# Appendix: Oxygen depletion and the Tafel limit

The Tafel law and its Allen–Hickling form assume that the reactant has its bulk concentration at the electrode surface. This appendix drops that assumption for oxygen reduction on a platinum contact film on an oxidised silicon wafer. The film lies under a stagnant, acidic water layer at 353 K. All kinetic and transport parameters below are assumed values of this model system.

## 1. Conventions and rate law

The overall reaction is

$$\mathrm{O_2 + 4H^+ + 4e^- \rightarrow 2H_2O}.$$

Let $n$ be the number of electrons per reactant molecule, so $n=4$ here. The symbol is kept so that the one-electron case $n=1$ can be read off. The current density $j$ is positive for oxidation. The overpotential is $\eta=E-E_\mathrm{eq}$, where $E_\mathrm{eq}$ is the equilibrium potential for the oxygen concentration $c_b$ at the outer face of the water layer. The ohmic drop has been subtracted from $E$. With $f=F/(RT)$, the product $f\eta$ is a pure number. Logarithms of current densities refer to their numerical values in one fixed unit.

Four premises define the kinetics:

1. The reduction rate is first order in the oxygen concentration $c_s$ at the surface.
2. The reduction rate varies as $e^{-\alpha f\eta}$, with a constant $\alpha$ and $0<\alpha<n$.
3. The oxidation rate does not depend on $c_s$ and varies as $e^{\beta f\eta}$, with a constant $\beta$.
4. The activities of protons and water are uniform and fixed, and the activity of oxygen is proportional to its concentration.

Write $\theta=c_s/c_b$. Both partial currents equal the exchange current density $j_0$ at $\eta=0$ and $\theta=1$, so

$$j=j_0\left[e^{\beta f\eta}-\theta e^{-\alpha f\eta}\right].$$

The current vanishes when $\theta=e^{(\alpha+\beta)f\eta}$. The Nernst equation for the overall reaction requires $\theta=e^{nf\eta}$ at the same point. Hence $\beta=n-\alpha$, and

$$j=j_0\left[e^{(n-\alpha)f\eta}-\theta e^{-\alpha f\eta}\right]. \tag{A1}$$

## 2. The result with bulk concentration at the surface

Set $\theta=1$. The factor $e^{-\alpha f\eta}$ can then be taken out of both terms:

$$j=j_0e^{-\alpha f\eta}\left(e^{nf\eta}-1\right).$$

Division by the bracket and a logarithm give the Allen–Hickling line,

$$\ln\frac{j}{e^{nf\eta}-1}=\ln j_0-\alpha f\eta. \tag{A2}$$

The current and the bracket have the same sign for $\eta\neq0$, so the logarithm is defined on both branches. At $\eta=0$ the quotient is replaced by its limit, which is $j_0$.

For reduction, use the positive quantities $J=-j$ and $u=-f\eta=f|\eta|$. Define the Tafel current and the ratio of the oxidation term to the reduction term at $\theta=1$:

$$J_T=j_0e^{\alpha u},\qquad w=e^{-nu}.$$

Then $J=J_T(1-w)$. Replacing $J$ by $J_T$ gives the Tafel law

$$|\eta|=b\log_{10}\frac{J}{j_0},\qquad b=\frac{RT\ln 10}{\alpha F}.$$

The error relative to the Tafel current is

$$\mathcal E=\frac{J_T-J}{J_T}=e^{-nf|\eta|}. \tag{A3}$$

It is below a tolerance $\varepsilon$ when $|\eta|>(RT/nF)\ln(1/\varepsilon)$. For one per cent, $n=1$ and 298 K, this threshold is 118 mV. For $n=4$ and 353 K it is 35.02 mV. Under the assumption $\theta=1$, a larger overpotential makes the Tafel law more accurate without limit.

## 3. Where the assumption enters

With $\theta$ retained, the factorisation of (A1) reads

$$j=j_0e^{-\alpha f\eta}\left(e^{nf\eta}-\theta\right).$$

The divisor that turns this equation into a straight line is $e^{nf\eta}-\theta$. The divisor in (A2) is $e^{nf\eta}-1$. The two agree when $\theta=1$, and this is the step at which bulk concentration at the surface is used.

The same assumption enters (A3). The reduction term in (A1) is $\theta J_T$, so the difference between $J$ and $J_T$ contains the loss of surface oxygen as well as the oxidation term.

A transport law must now connect $\theta$ with the current. Take a stagnant layer of thickness $\delta$, one-dimensional steady diffusion, a constant diffusion coefficient $D$ and no reaction inside the layer. Oxygen is uncharged, so the electric field exerts no migration force on it. The steady flux is uniform, the concentration profile is linear, and the flux towards the platinum is $D(c_b-c_s)/\delta$. Each oxygen molecule takes up $n$ electrons, hence

$$J=\frac{nFD(c_b-c_s)}{\delta}.$$

In terms of the limiting current density $J_L$, reached at $c_s=0$,

$$\theta=1-\frac{J}{J_L},\qquad J_L=\frac{nFDc_b}{\delta}. \tag{A4}$$

The premise $\theta=1$ is thus the limit $J/J_L\rightarrow0$.

## 4. The correction

### Current

Insert (A4) into the reduction form of (A1):

$$J=J_T\left(1-\frac{J}{J_L}-w\right).$$

This equation is linear in $J$. Define

$$\tau=\frac{J_T}{J_L}=\rho e^{\alpha u},\qquad \rho=\frac{j_0}{J_L}.$$

Collecting the terms in $J$ gives

$$J=J_T\,\frac{1-w}{1+\tau}. \tag{A5}$$

The numerator comes from the oxidation term and the denominator from oxygen depletion. Both reduce the current below the Tafel value.

### Allen–Hickling ordinate

The ordinate of (A2) is $Y=\ln[J/(1-w)]$. Equation (A5) turns it into

$$Y=\ln j_0+\alpha f|\eta|-\ln(1+\tau). \tag{A6}$$

The first correction to the line is therefore

$$\Delta Y=-\tau=-\frac{j_0}{J_L}e^{\alpha f|\eta|}. \tag{A7}$$

Its truncation error follows from $\ln(1+\tau)=\int_0^\tau ds/(1+s)$. For $s>0$ the integrand lies between $1-s$ and $1$, so

$$\tau-\frac{\tau^2}{2}<\ln(1+\tau)<\tau.$$

Equation (A7) thus overstates the downward shift by less than $\tau^2/2$.

### Slope

Differentiation of (A6), with $d\tau/du=\alpha\tau$, gives

$$\frac{dY}{du}=\frac{\alpha}{1+\tau}. \tag{A8}$$

The apparent transfer coefficient is lowered by the fraction $\tau$ to first order. The corresponding slope in volts per decade is $b(1+\tau)$, with no truncation.

The ordinary Tafel plot uses $\ln J$ in place of $Y$. Its slope is

$$\frac{d\ln J}{du}=\frac{\alpha}{1+\tau}+\frac{n}{e^{nu}-1}.$$

The oxidation term steepens this plot against $u$, while depletion flattens it. The two effects can cancel in the slope, although both lower the current. A local slope equal to $\alpha$ therefore does not prove that $J$ equals $J_T$.

### Small overpotentials

As $u\rightarrow0$, $1-w$ approaches $nu$ and $\tau$ approaches $\rho$. Equation (A5) then gives

$$\frac{|\eta|}{J}\rightarrow\frac{RT}{nF}\left(\frac{1}{j_0}+\frac{1}{J_L}\right).$$

The kinetic and diffusion resistances add. Since $Y$ tends to $\ln[j_0/(1+\rho)]$, depletion also shifts the intercept of the Allen–Hickling plot.

## 5. From an error bound to an error window

Equation (A5) replaces the error (A3) by

$$\mathcal E=\frac{w+\tau}{1+\tau}, \tag{A9}$$

which is $w+\tau$ to first order in the two small quantities. The first falls with $|\eta|$ and the second grows. They are equal at

$$|\eta|_\times=\frac{RT}{(n+\alpha)F}\ln\frac{1}{\rho}. \tag{A10}$$

For $\rho<1$ this point lies on the reduction branch. Beyond it, depletion contributes more to the numerator of (A9) than the oxidation term does.

The minimum of $w+\tau$ satisfies $\alpha\tau=nw$, so for $\alpha\rho<n$

$$|\eta|_m=\frac{RT}{(n+\alpha)F}\ln\frac{n}{\alpha\rho},\qquad
\mathcal E_m=\left(1+\frac{n}{\alpha}\right)\left(\frac{\alpha\rho}{n}\right)^{n/(n+\alpha)}. \tag{A11}$$

These are the first-order position and value of the smallest error.

For a tolerance $\varepsilon$, the condition $\mathcal E<\varepsilon$ is equivalent to

$$w+(1-\varepsilon)\tau<\varepsilon.$$

The left side is a sum of two convex exponentials in $u$. The permitted overpotentials therefore form a single interval, if any exist. At the upper edge, dropping $w$ gives

$$|\eta|_+=\frac{RT}{\alpha F}\ln\frac{\varepsilon}{(1-\varepsilon)\rho}. \tag{A12}$$

Since $w$ is positive, the edge obtained with $w$ retained lies below this value. The lower edge lies above the threshold found from (A3), because $\tau$ uses up part of the tolerance.

## 6. Size for the platinum film at 353 K

The assumed kinetic parameters are $\alpha=$ 0.5 and $j_0=$ 0.01 A/m². The assumed transport parameters are $D=$ 5 × 10⁻⁹ m²/s, $c_b=$ 1 mol/m³ and $\delta=$ 10⁻⁵ m. With $n=4$, equation (A4) gives $J_L=$ 193 A/m², and hence $\rho=$ 5.18 × 10⁻⁵. The uncorrected Tafel slope is $b=$ 140 mV per decade.

The table uses (A5) for the current and (A8) for the apparent slope.

| $-\eta$ (V) | $J_T$ (A/m²) | $J$ (A/m²) | $w$ | $\tau$ | $\ln(1+\tau)$ | $b(1+\tau)$ (mV) |
|---|---|---|---|---|---|---|
| 0.2 | 0.268 | 0.267 | 3.79 × 10⁻¹² | 0.00139 | 0.00139 | 140 |
| 0.3 | 1.39 | 1.38 | 7.37 × 10⁻¹⁸ | 0.00718 | 0.00715 | 141 |
| 0.4 | 7.17 | 6.91 | 1.43 × 10⁻²³ | 0.0371 | 0.0365 | 145 |
| 0.5 | 37.1 | 31.1 | 2.79 × 10⁻²⁹ | 0.192 | 0.176 | 167 |

At $|\eta|=$ 0.4 V the first correction to the Allen–Hickling ordinate is $-$0.0371. The full shift is $-$0.0365, and the current lies 3.58 per cent below the Tafel value. The bound (A3), which omits depletion, would assign this point a relative error of 1.43 × 10⁻²³.

The two contributions to the error are equal at 66.7 mV. The first-order minimum lies at 80.8 mV, where the error is 2.20 × 10⁻⁴. For a tolerance of one per cent, the lower edge of the window is 35.09 mV and the upper edge is 321 mV. Depletion thus hardly moves the lower edge in this model, but it adds an upper edge that (A3) does not contain.

The plot below shows the error relative to the Tafel current from (A9) and from (A3), for $n=4$, 353 K, $\alpha=$ 0.5, $j_0=$ 0.01 A/m² and $J_L=$ 193 A/m². Both curves fall below the one-per-cent tolerance at almost the same overpotential. Only the curve with depletion rises through it again, at the upper edge of the window.

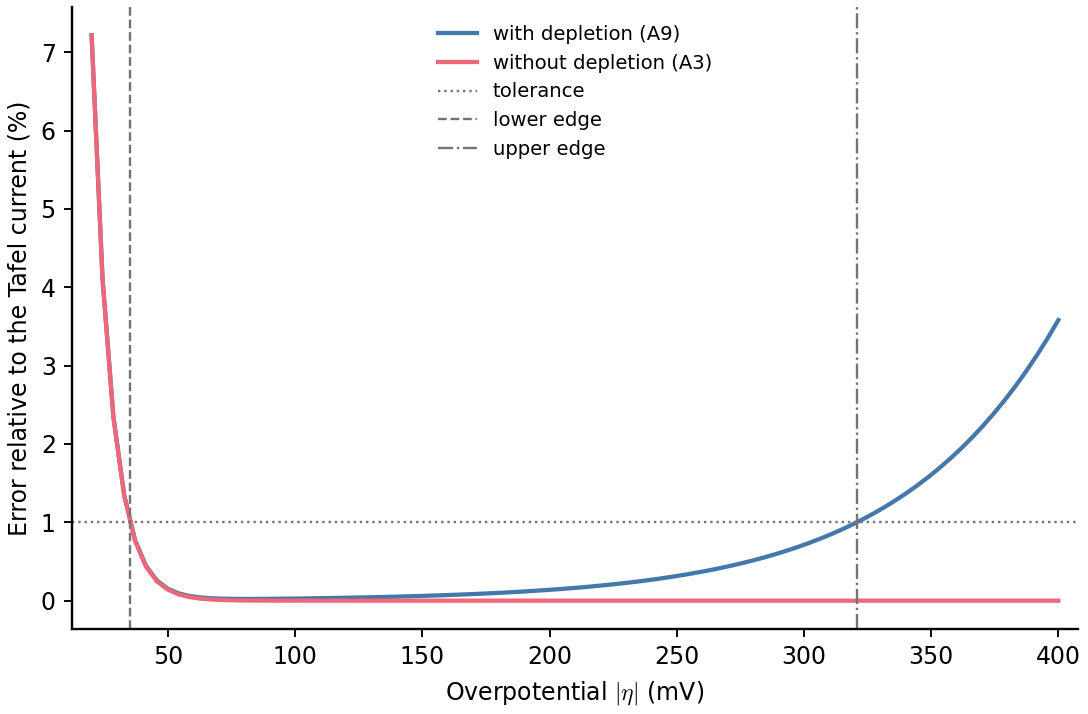

The correction can also be expressed as a layer thickness. At fixed overpotential, $\tau$ is proportional to $\delta$. Setting $\tau=\varepsilon$ in (A4) gives $\delta_\varepsilon=\varepsilon nFDc_b/J_T$. For one per cent at 0.4 V this thickness is 2.69 × 10⁻⁶ m.

### Extra overpotential at fixed current

For a prescribed $J$, equation (A5) with $w$ dropped gives

$$|\eta|=\frac{RT}{\alpha F}\left[\ln\frac{J}{j_0}-\ln\left(1-\frac{J}{J_L}\right)\right].$$

The second term is the overpotential added by depletion. Its first-order form is $(RT/\alpha F)(J/J_L)$. The shift of the equilibrium potential alone is $(RT/nF)(J/J_L)$ in magnitude at the same order. The total is larger by the factor $n/\alpha$, because depletion lowers the reduction rate directly.

At the current reached at 0.4 V, the added overpotential is 2.22 mV. The Nernst shift accounts for 0.277 mV of it.

### Parameters read from an uncorrected plot

Draw a chord through the values of $Y$ at two reduced overpotentials $u_1<u_2$, with corresponding $\tau_1$ and $\tau_2$. Equation (A6) gives its slope:

$$\alpha_\mathrm{app}=\alpha-\frac{1}{u_2-u_1}\ln\frac{1+\tau_2}{1+\tau_1}.$$

Extrapolation of the chord to $u=0$ gives

$$\ln\frac{j_{0,\mathrm{app}}}{j_0}=(\alpha-\alpha_\mathrm{app})u_1-\ln(1+\tau_1).$$

For the points at 0.3 V and 0.5 V, $\alpha_\mathrm{app}=$ 0.474 and $j_{0,\mathrm{app}}/j_0=$ 1.28. The chord understates the transfer coefficient and overstates the exchange current density.

## 7. The restored line

The correction can be removed without expanding in $\tau$. Before (A5) was solved for $J$, it had the form $J=J_T(1-J/J_L-w)$. Division by the bracket and a logarithm give

$$\ln\frac{J}{1-J/J_L-e^{-nf|\eta|}}=\ln j_0+\alpha f|\eta|. \tag{A13}$$

This is a straight line under the premises of Sections 1 and 3. In the limit $J_L\rightarrow\infty$ it becomes the reduction branch of (A2).

Use of (A13) requires a value for $J_L$. Let $G$ denote its left side. At fixed measured $J$ and $\eta$,

$$\frac{\partial G}{\partial\ln J_L}=-\frac{J/J_L}{1-J/J_L-w}=-\tau,$$

where the last step uses (A5). A small relative error $\kappa$ in $J_L$ therefore shifts the restored ordinate by $-\kappa\tau$ to first order. At 0.4 V, an assumed overestimate of $J_L$ by the fraction $\kappa=$ 0.1 shifts it by $-$0.00371 to first order. The uncorrected ordinate is off by $-$0.0365 at the same point.